Two-level hyperpolarisability of a model LiH molecule: what changes when one condition changes?

THE MODEL

Let a model of the LiH molecule have fixed nuclei, a ground state X (index 0) and one excited state A (index 1). The functions are real, all fields lie along the molecular axis z, and there is no damping. Dipoles point from negative to positive charge, and z points along the dipole of X.

Assumed parameters:
E = E₀₁ = 3.5 eV, the transition energy
μ₀₀ = 6 D and μ₁₁ = −3 D, the dipoles of X and A
m = μ₀₁ = 2 D, the transition dipole

All numbers below therefore belong to the model. Write Δ = μ₁₁ − μ₀₀, W = ħω and ω₀ = E/ħ. The interaction energy is −μF, and β follows the Taylor convention:

μ(F) = μ₀₀ + αF + ½βF² + …

For a field F₀ cos ωt, the dipole at 2ω is then ¼β(−2ω;ω,ω)F₀² cos 2ωt. With a static field Fₛ added, the part at ω that is linear in Fₛ is β(−ω;ω,0)FₛF₀ cos ωt.

STEP 1. SECOND-HARMONIC GENERATION

Let r be the amplitude of A divided by that of X. The Schrödinger equation gives

iħ dr/dt = (E − ΔF)r − mF + mFr².

To second order in F the dipole is μ₀₀ + 2m Re r + Δ|r|².

Pause: which terms of r can produce a dipole at 2ω?

Two can: the second-order part of r, through 2m Re r, and the square of the first-order part, through Δ|r|². The driven first-order solution is

r₁ = (mF₀/2)[e^(−iωt)/(E − W) + e^(iωt)/(E + W)].

Inserting r₁ into the term ΔFr gives the second-order part. Its components at e^(∓2iωt) are

(mΔF₀²/4) / [(E ∓ W)(E ∓ 2W)].

The coefficient of e^(−2iωt) in the dipole is therefore m²ΔF₀²/4 times

1/[(E − W)(E − 2W)] + 1/[(E + W)(E + 2W)] + 1/[(E − W)(E + W)]
= 3E²/[(E² − W²)(E² − 4W²)].

The cosine amplitude is twice this coefficient, and it equals ¼βF₀². Hence

β(−2ω;ω,ω) = β(0) ω₀⁴/[(ω₀² − ω²)(ω₀² − 4ω²)],
β(0) = 6μ₀₁²(μ₁₁ − μ₀₀)/E₀₁².

STEP 2. THE POCKELS EFFECT

The first-order solution also gives α(ω) = 2m²E/(E² − W²). A static field changes both E and m.

Pause: does the product Em change?

It does not. The commutator [H₀ − μFₛ, μ] equals [H₀, μ]. In two real states this is an antisymmetric matrix with elements ∓Em, and a change of real orthonormal basis can alter only its sign. So (Em)² is independent of Fₛ, and with the gap G(Fₛ)

α(ω;Fₛ) = 2m²E²/[G(G² − W²)].

At Fₛ = 0, G = E and dG/dFₛ = −Δ. Differentiation gives 2m²Δ(3E² − W²)/(E² − W²)², or

β(−ω;ω,0) = β(0) ω₀²(3ω₀² − ω²)/[3(ω₀² − ω²)²].

The premises exclude W = E and, for the second harmonic, 2W = E.

THE STARTING POINT

Take W = 1.0 eV. The static value is β(0) = −795 atomic units (e³a₀³/Eₕ²). It is negative because Δ is negative. The second-harmonic value is −1290 and the Pockels value −917 atomic units. Each change below starts from here and leaves the other parameters fixed.

CHANGE 1. Raise the photon energy to 1.4 eV.

Predict: which β responds more strongly, and do the signs change?

Reasoning: 2W stays below E, so all denominators stay positive and both values stay negative. For the second harmonic, the shrinking of E² − 4W² multiplies β by 1.87, and that of E² − W² by a further 1.09. The Pockels factor, with u = E²/(E² − W²), is (u + 2u²)/3. Its growth must lie between that of u and that of u², that is, between 1.09 and 1.20.

Calculation: the second-harmonic β is multiplied by 2.05, the Pockels β by 1.16. The second harmonic responds more strongly.

CHANGE 2. Raise the transition energy to 4.0 eV, with W back at 1.0 eV.

Predict: is the loss of magnitude the same for all three values of β?

Reasoning: β(0) varies as 1/E², so it is multiplied by 0.766. Both dispersion factors also fall, because W/E falls, so the two dynamic values lose more. In the second harmonic, E² − 4W² alone contributes a factor 0.688, and E²/(E² − W²) lowers it further.

Calculation: the multiplier is 0.673 for the second harmonic and 0.740 for the Pockels effect. The signs stay negative.

CHANGE 3. Raise the photon energy to 2.0 eV, with E back at 3.5 eV.

Predict: look at 2W before you look at W.

Reasoning: now 2W exceeds E while W does not. One denominator of the second harmonic changes sign, so its β becomes positive. The Pockels expression has no denominator with 2W, so its β stays negative and grows in magnitude. Both factors in the second-harmonic denominator are smaller in magnitude than at the start, so that response grows in magnitude too.

Calculation: the second-harmonic β is multiplied by −3, the Pockels β by 1.70.

The plot below shows the reciprocal response β(0)/β against the photon energy, with E fixed at 3.5 eV: the closer a curve is to zero, the larger the magnitude of β, and a negative value means that β has the opposite sign to β(0). The second-harmonic curve crosses zero at 2W = E, where β diverges and changes sign. The Pockels curve passes this point smoothly and stays positive until it reaches zero at W = E.

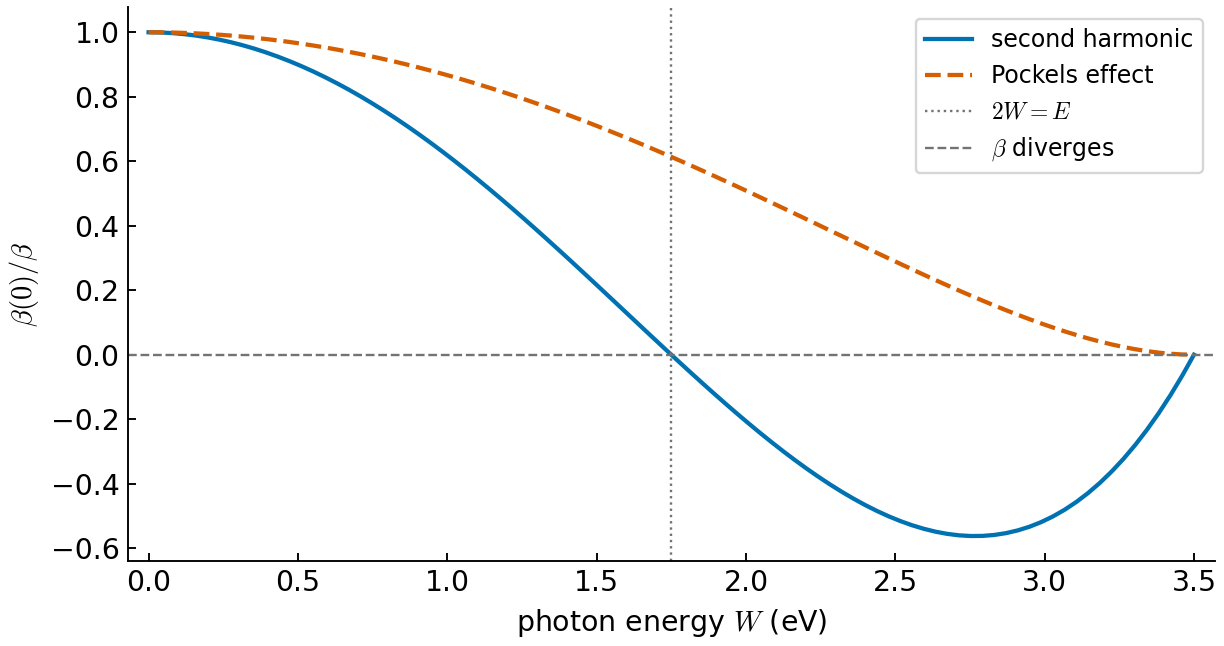

CHANGE 4. Reverse the dipole of A, from −3 D to 3 D, with W back at 1.0 eV.

Predict: does β change sign?

Reasoning: β contains the difference Δ, not μ₁₁ itself. Δ goes from −9 D to −3 D and remains negative. The dispersion factors do not contain Δ.

Calculation: all three values of β are multiplied by 0.333, and none changes sign. A sign change would require μ₁₁ to exceed μ₀₀ = 6 D.

CHECK YOUR PREDICTIONS

Values in atomic units, second harmonic | Pockels:
Start: −1290 | −917
Change 1: −2630 | −1070
Change 2: −866 | −678
Change 3: 3860 | −1560
Change 4: −429 | −306

For any further change that keeps W below E, ask two questions in this order. What is the sign of Δ? On which side of E does 2W lie, if the response is the second harmonic? The answers fix the sign of β, and its size follows from the full formulas of Steps 1 and 2.